HYDROGEN TRAPPED DURING A DISSOCIATIVE CHLORINE DOSE

1. The model

In the modification step of an atomic layer etch, a Ge(100) surface is dosed with Cl₂ that carries some atomic hydrogen. Both species compete for the same sites. The quantity sought is the fraction of sites that hold hydrogen when none is left bare. The surface is represented by a model with six premises.

P1. The sites are equivalent and have an areal density σ. Each is bare or holds one atom, Cl or H. All are bare at the time t = 0.

P2. A Cl₂ molecule arrives at a randomly chosen pair of neighbouring sites. If both are bare, it dissociates with probability s₂ and fills both. Otherwise it leaves.

P3. An H atom arrives at a randomly chosen site. If that site is bare, the atom sticks with probability s₁. Otherwise it leaves.

P4. Filling is irreversible. No adsorbed atom desorbs, is abstracted or is displaced from the surface, and no substrate atom is removed during the dose.

P5. The adsorbed layer is randomly mixed: before each arrival, all arrangements of the bare sites are equally probable.

P6. The probabilities s₁ and s₂ are positive constants. The fluxes, Γ₁ of H atoms and Γ₂ of Cl₂ molecules, are positive and have a fixed ratio.

The subscript 1 marks the species that needs one site, and the subscript 2 the species that needs two. Write u for the bare fraction of the sites, x for the chlorine coverage and y for the hydrogen coverage, so that u + x + y = 1. Define two rate constants and their ratio:

k = 2s₂Γ₂/σ,   q = s₁Γ₁/σ,   ε = q/k.   (1)

Both k and q count sites filled, per site and per unit time, on the bare surface. The factor 2 in k is there because one molecule fills two sites.

Pause and predict. At the start of the dose, what share of the sites being filled goes to hydrogen? Will the final coverage lie above or below that share?

The initial share is q/(k + q) = ε/(1 + ε). As the surface fills, a bare pair becomes scarce faster than a bare site does, so the competition shifts towards hydrogen and the final coverage lies above the initial share. The two routes below both lead to the value

y∞ = (q/k) ln(1 + k/q),   (2)

where ln is the natural logarithm. Route A solves rate equations in time. Route B counts adsorption events on a finite set of sites and uses no equation of Route A.

2. Route A: rate equations solved in time

Step A1. The equations

Take the fluxes to be constant, and treat the coverages as smooth functions of time on a surface with very many sites. An arriving H atom finds a bare site with probability u. By P5 the two sites of a pair are independent on such a surface, so an arriving molecule finds a bare pair with probability u². The coverages grow as

dx/dt = ku²,   dy/dt = qu.   (3)

Since u = 1 − x − y, the bare fraction obeys

du/dt = −ku² − qu,   u(0) = 1.   (4)

Pause and predict. Equation (4) is nonlinear. Divide it by u² and look at the left side. Which new variable makes the equation linear?

Step A2. The bare fraction

The left side becomes u⁻² du/dt, which is −d(1/u)/dt. With w = 1/u,

dw/dt = k + qw,   w(0) = 1.   (5)

The constant −k/q = −1/ε is a particular solution, and the homogeneous solution is a multiple of exp(qt). The initial condition fixes that multiple as 1 + 1/ε, so

w = (1 + 1/ε) exp(qt) − 1/ε.

This is finite and positive at every finite t ≥ 0, which justifies the division by u². Inverting it and multiplying numerator and denominator by ε exp(−qt) gives

u(t) = ε exp(−qt) / [1 + ε − exp(−qt)].   (6)

Pause and predict. By (3), the hydrogen coverage is q times the area under the curve u(t). Suppose you computed that area from the curve for pure chlorine. Would it be finite?

Step A3. The slow tail

It would not. With q = 0, equation (5) gives w = 1 + kt, so u = 1/(1 + kt). The area under this curve up to the time t is (1/k) ln(1 + kt), which grows without bound. Hydrogen therefore has to be kept in the equation for u, however small its flux is.

With q > 0, equation (6) approaches [ε/(1 + ε)] exp(−qt) once qt is large. The impurity itself thus ends the slow tail, on the time scale 1/q. Cutting off the pure-chlorine curve at t = 1/q gives the estimate (q/k) ln(1 + k/q) for the hydrogen coverage. The cut-off in this estimate was chosen by hand, so the argument of the logarithm has still to be established from the full curve.

Pause and predict. Compare the numerator of (6) with the time derivative of its denominator. What kind of function will the integral of u be?

Step A4. The hydrogen coverage

The numerator is proportional to that derivative, so the integral is a logarithm. Put

z = 1 + ε − exp(−qt),   dz = q exp(−qt) dt.

Then qu dt = ε dz/z, and z starts from the value ε at t = 0. Integration gives

y(t) = ε ln{[1 + ε − exp(−qt)]/ε}.   (7)

As t → ∞ the exponential vanishes, z tends to 1 + ε, and

y∞ = ε ln(1 + 1/ε).   (8)

With ε = q/k this is (2).

Pause and predict. The final chlorine coverage can be found from its own rate in (3), without using (8). What value must come out if no site has been lost or counted twice?

Step A5. The site balance

It must be 1 − y∞. Since exp(−qt) = 1 + ε − z, the same substitution gives

ku² dt = ε(1 + ε − z) dz/z².

Integrate from z = ε to z = 1 + ε. The part with 1/z² contributes

ε(1 + ε)[1/ε − 1/(1 + ε)] = 1,

and the part with 1/z contributes −ε ln(1 + 1/ε). Hence x∞ = 1 − y∞, and the two species together fill the surface.

3. Route B: counting events on N sites

Step B1. Two competing events

Take a surface of N sites, with N ≥ 2, of which n are bare. Let the H atoms and the Cl₂ molecules arrive as independent Poisson streams. An event is an arrival that sticks. A hydrogen event lowers n by 1, and a chlorine event lowers it by 2.

Pause and predict. With n bare sites arranged at random among N, what is the probability that a given pair is bare? Check your answer at n = 1.

The first site of the pair is bare with probability n/N. The second is then bare with probability (n − 1)/(N − 1). The product vanishes at n = 1, as it must, because a single bare site cannot take a molecule.

The surface has the area N/σ. By (1), the arrival rates multiplied by the sticking probabilities are qN for hydrogen and kN/2 for chlorine. Multiplying each by the probability of finding room gives the event rates

R₁ = qn,   R₂ = kn(n − 1)/[2(N − 1)].   (9)

For independent Poisson streams, the probability that the next event is of a given kind is its rate divided by the total rate. The next event is therefore a hydrogen event with probability

p(n) = R₁/(R₁ + R₂) = a/(a + n − 1),   a = 2ε(N − 1).   (10)

Time has dropped out of the problem. Also p(1) = 1, so a last single site goes to hydrogen.

Pause and predict. Let E(n) be the mean number of H atoms still to be adsorbed when n sites are bare. Express E(n) through E(n − 1) and E(n − 2).

Step B2. A recursion for the mean

With probability p(n), one H atom is gained and n − 1 bare sites remain. With probability 1 − p(n), none is gained and n − 2 bare sites remain. The law of total expectation gives, for n ≥ 2,

E(n) = p(n)[1 + E(n − 1)] + [1 − p(n)] E(n − 2),   (11)

with E(0) = 0 and E(1) = 1. The mean final hydrogen coverage of an initially bare surface is E(N)/N.

Pause and predict. The number p(n) is hydrogen's share of the events. Is it also hydrogen's share of the sites filled?

Step B3. A share for each site

It is not, because a chlorine event fills two sites. The next event fills on average p + 2(1 − p) = 2 − p sites, and on average p of them take hydrogen. The ratio of these two means is

f(n) = p(n)/[2 − p(n)] = a/(a + 2n − 2) = ε/[ε + (n − 1)/(N − 1)].   (12)

It equals 1 at n = 1 and decreases as n grows. Assign the share f(n) to the site whose filling takes the count from n to n − 1, and add up the shares:

G(n) = f(1) + f(2) + … + f(n),   G(0) = 0.

This sum is a trial solution of (11). Its error has to be bounded, because a chlorine event passes over two values of n at once.

Pause and predict. Does the difference between G(N) and E(N) grow in proportion to N, or does it stay bounded?

Step B4. The error of the trial solution

It stays below one atom. To show this, use G(n) − G(n − 1) = f(n) and G(n) − G(n − 2) = f(n) + f(n − 1). Writing p for p(n),

G(n) − pG(n − 1) − (1 − p)G(n − 2) = f(n) + (1 − p)f(n − 1).

The right side equals (2 − p)f(n) + (1 − p)[f(n − 1) − f(n)], and (2 − p)f(n) = p by (12). Therefore

G(n) = p[1 + G(n − 1)] + (1 − p)G(n − 2) + (1 − p)[f(n − 1) − f(n)].   (13)

This is (11) with one extra term. Subtract (11) from (13) and call the difference D(n) = G(n) − E(n):

D(n) = pD(n − 1) + (1 − p)D(n − 2) + (1 − p)[f(n − 1) − f(n)],   (14)

with D(0) = D(1) = 0.

The first two terms of (14) form a weighted average of earlier differences. The last term lies between 0 and f(n − 1) − f(n). Suppose that D(n − 1) and D(n − 2) both lie between 0 and 1 − f(n − 1), which is true for n = 2. Their weighted average then lies in the same interval, and adding the last term puts D(n) between 0 and 1 − f(n). Because f decreases, D(n − 1) lies in this wider interval too, so the supposition carries over to the next n. By induction, 0 ≤ D(N) ≤ 1 − f(N), and hence

G(N) − 1 < E(N) ≤ G(N).   (15)

Pause and predict. In (12), the quantity (n − 1)/(N − 1) runs from 0 to 1 in equal steps. What does G(N)/N become when N is large?

Step B5. From the sum to the logarithm

It becomes an integral. The terms of G(N) are the values of the decreasing function φ(v) = ε/(ε + v) at the ends of N − 1 equal intervals that cover 0 ≤ v ≤ 1. The integral of this function is

J = ∫₀¹ ε dv/(ε + v) = ε ln(1 + 1/ε).   (16)

On each interval, the mean of φ lies between its values at the two ends. Summing over the intervals gives

G(N) − f(1) ≤ (N − 1)J ≤ G(N) − f(N).

Since f(1) = 1 and f(N) > 0, the sum G(N) lies between (N − 1)J and (N − 1)J + 1. By (15), E(N) then differs from (N − 1)J by at most 1. Because 0 < J < 1, it differs from NJ by less than 2. Division by N gives

|E(N)/N − J| < 2/N.   (17)

As N → ∞, the mean hydrogen coverage tends to J = (q/k) ln(1 + k/q). This is (2) again.

For the ratio ε = 0.1, equation (16) gives J = 0.2398. The recursion (11) and the sum of the shares (12) give the following values.

N = 10:   E(N)/N = 0.2514,   G(N)/N = 0.2787
N = 20:   E(N)/N = 0.2452,   G(N)/N = 0.2572
N = 40:   E(N)/N = 0.2424,   G(N)/N = 0.2480

Each line satisfies both (15) and (17).

4. What the logarithm means

Pause and predict. The simple rate ratio suggests a hydrogen coverage of q/k. For which values of ε does (2) exceed it?

The ratio of the two is

y∞/ε = ln(1 + 1/ε).

It exceeds 1 when 1 + 1/ε exceeds e, the base of the natural logarithm. The condition is ε < 1/(e − 1) = 0.582.

For a dilute impurity, split the logarithm as ln(1/ε) + ln(1 + ε). Since 0 < ln(1 + ε) < ε, the coverage y∞ exceeds ε ln(1/ε) by less than ε². Thus

y∞ ≈ (q/k) ln(k/q)   for q ≪ k.

As ε → 0 the trapped coverage tends to zero, while its ratio to q/k grows without bound.

The prediction of section 1 can now be proved for every ε. The function φ in (16) is larger than φ(1) = ε/(1 + ε) throughout 0 ≤ v < 1, so its integral y∞ is larger than the initial share. The same inequality shows that

dy∞/dε = ln(1 + 1/ε) − 1/(1 + ε) = [y∞ − ε/(1 + ε)]/ε

is positive. The trapped coverage therefore rises steadily with ε.

Pause and predict. Is half of the final hydrogen in place when half of the sites are filled, or earlier, or later?

To answer, express y through u. Adding ε to (6) gives u + ε = ε(1 + ε)/z, with z as in step A4. Equation (7) reads y = ε ln(z/ε), so

y = ε ln[(1 + ε)/(u + ε)].   (18)

Setting y = y∞/2 gives (u + ε)² = ε(1 + ε), so the half-way point lies at

u½ = √[ε(1 + ε)] − ε.

Since ε(1 + ε) < (ε + 1/2)², this bare fraction is below 1/2, and the answer is later. For small ε it approaches √ε.

Equation (18) also shows where the logarithm comes from. Lowering the bare fraction from u to u/10 adds the hydrogen coverage ε ln[(u + ε)/(u/10 + ε)]. While u/10 is much larger than ε, this is close to ε ln 10, whatever the value of u. Each tenfold reduction of the bare fraction thus traps about the same amount, although it fills a tenth as many sites as the one before.

The sequence ends near u = ε, where the two rates in (3) are equal. By (8) and (18), the hydrogen still to come from that point onwards is ε ln 2. The number of tenfold reductions between u = 1 and u = ε is log₁₀(1/ε), and multiplying it by ε ln 10 gives the dilute result ε ln(1/ε).

5. A worked dose

Take both species to be ideal gases with Maxwell velocity distributions at T = 300 K. The Hertz–Knudsen formula then gives the flux of a species of mass m and partial pressure P as Γ = P/√(2πm k_B T), where k_B is the Boltzmann constant. Let the chlorine pressure be P₂ = 0.01 Pa and the pressure ratio P₁/P₂ = 0.0001. The masses are m₂ = 70.9 amu for Cl₂ and m₁ = 1.008 amu for H.

For the surface, assume a site density σ = 6 × 10¹⁴ cm⁻² and sticking probabilities s₂ = 0.5 and s₁ = 1. These three values are assumed parameters, so the results that follow belong to the model and are not properties of germanium.

Pause and predict. Is ε equal to the pressure ratio?

It also contains the sticking probabilities, the two sites filled per molecule and the masses. From (1) and the flux formula,

ε = [s₁/(2s₂)] (P₁/P₂) √(m₂/m₁).   (19)

The mass factor is 8.39 and favours the lighter species. The rate constants are k = 30.1 s⁻¹ and q = 0.0253 s⁻¹, and their ratio is ε = 8.39 × 10⁻⁴.

Equation (2) gives y∞ = 0.00594, which is 7.08 times the rate ratio and corresponds to 3.56 × 10¹² H atoms per cm². Half of this hydrogen is trapped after the bare fraction has fallen to u½ = 0.0281.

Pause and predict. A longer dose leaves fewer bare sites. What does each further tenfold reduction cost in time and in hydrogen?

Solving the expression for w in step A2 for the time gives

t = (1/q) ln{(u + ε)/[u(1 + ε)]}.   (20)

Equations (20) and (18) give the time and the hydrogen coverage at four bare fractions.

u = 0.1:   t = 0.298 s,   y = 0.00192
u = 0.01:   t = 3.16 s,   y = 0.00380
u = 0.001:   t = 24.1 s,   y = 0.00528
u = 0.0001:   t = 88.6 s,   y = 0.00585

The first two reductions, counted from u = 1, add nearly equal amounts of hydrogen. The fourth takes u below ε and adds less than half as much as the first. Of the sites filled between the second and the fourth line, a fraction 0.207 goes to hydrogen, compared with 8.38 × 10⁻⁴ at the start of the dose.

Pause and predict. The hydrogen coverage at saturation is to be no more than 0.001. Is it enough to make ε equal to that number?

It is not, because (8) then gives y∞ = 0.00691. Since y∞ rises steadily with ε, the largest admissible ratio is the single root of ε ln(1 + 1/ε) = 0.001. That root is ε = 1.10 × 10⁻⁴, smaller than the target coverage by a factor of 9.12. By (19), it corresponds to a pressure ratio P₁/P₂ = 1.31 × 10⁻⁵.

6. What each route assumes

Both routes rest on P1 to P6. The bare initial surface in P1 sets u(0) = 1 in Route A and the starting count n = N in Route B. Premises P2 and P3 give the two species their different site requirements. Premise P4 excludes loss terms from (3) and makes n fall at every event. Premise P6 makes ε a constant. Both routes also require the dose to continue until the surface is full. Their agreement checks the mathematics of the model, and it leaves these shared premises as premises.

Route A assumes in addition that the coverages are smooth variables without fluctuations, and it takes the probability of a bare pair to be u². It was carried out for constant fluxes. If both fluxes vary by a common factor, the variable τ = ∫q dt turns (4) into du/dτ = −u²/ε − u. Equations (6) and (7) then hold with τ in place of qt, and (8) follows provided τ grows without bound. In return for these assumptions, Route A gives the whole course of the dose, including the coverage left by a dose that is stopped early.

Route B assumes independent Poisson arrivals and keeps the number of sites finite. It uses the pair probability n(n − 1)/[N(N − 1)] and makes no assumption that fluctuations are small. A factor common to both fluxes cancels in (10), so their time dependence does not enter. The route gives the mean final coverage, together with the bound (17) on its distance from (2). It gives no dose time.

Pause and predict. Both routes use the random mixing of P5. Suppose instead that the sites are grouped into fixed pairs, that each molecule arrives at one such pair, and that no atom leaves its pair. Does the logarithm survive?

It does not. Each pair is now a separate surface with N = 2, for which (10) gives p(2) = 2ε/(1 + 2ε). If the first event on a pair is a chlorine event, the pair is full and holds no hydrogen. If it is a hydrogen event, the remaining site cannot take a molecule and ends up with hydrogen too. Thus E(2) = 2p(2), and the mean final coverage is

y(pairs) = 2ε/(1 + 2ε).   (21)

Its ratio to ε tends to 2 as ε → 0. With the parameters of section 5, equation (21) gives 0.00167, whereas the mixed layer gives 0.00594 from the same k and q.

The step from the mixed layer (2) to the fixed pairs (21) is shown in the plot, where both final coverages, the dilute form and the initial share are divided by ε and drawn against ε, the only parameter that enters. As ε falls, the curve for the mixed layer joins ln(1/ε) and keeps climbing by ln 10 per decade, while the curve for fixed pairs levels off at 2 and that for the initial share at 1. At the marked ratio of the worked dose, ε = 8.39 × 10⁻⁴, the mixed layer traps 3.55 times as much hydrogen as the fixed pairs.

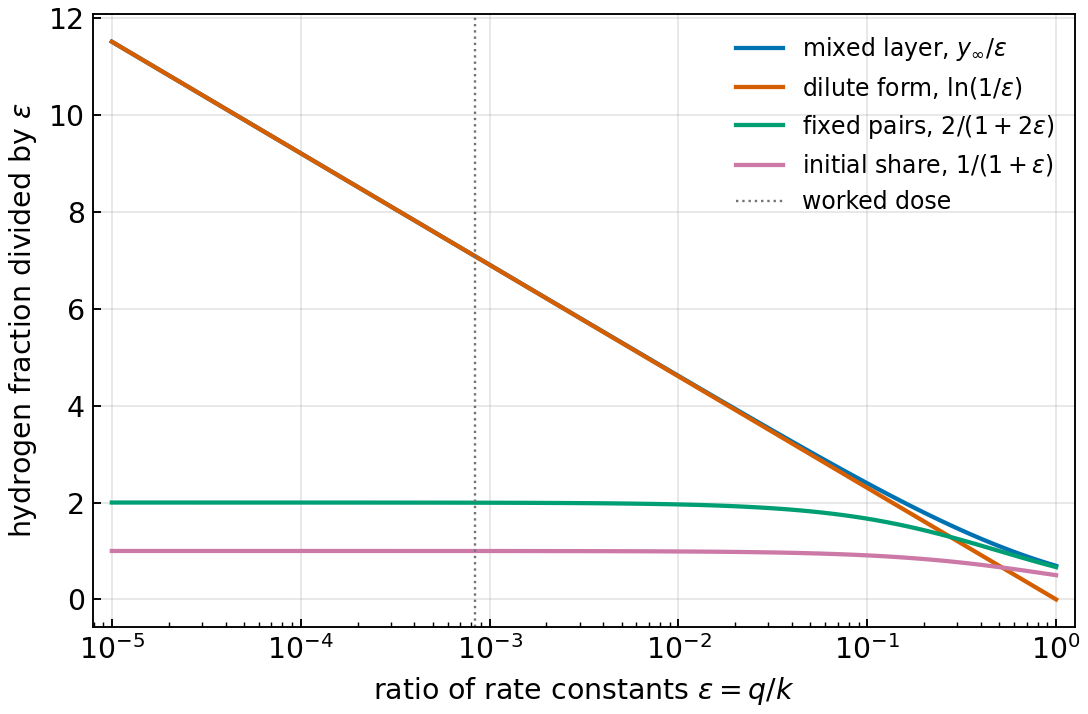

In the model of fixed pairs, every untouched pair offers the two species the same odds at every stage of the dose. In the mixed layer, the ratio of the hydrogen filling rate to the chlorine filling rate is ε/u and rises as the surface fills. Hydrogen's share of the filling is then ε/(ε + u), and the integral of this share over the bare fraction from 0 to 1 is (q/k) ln(1 + k/q).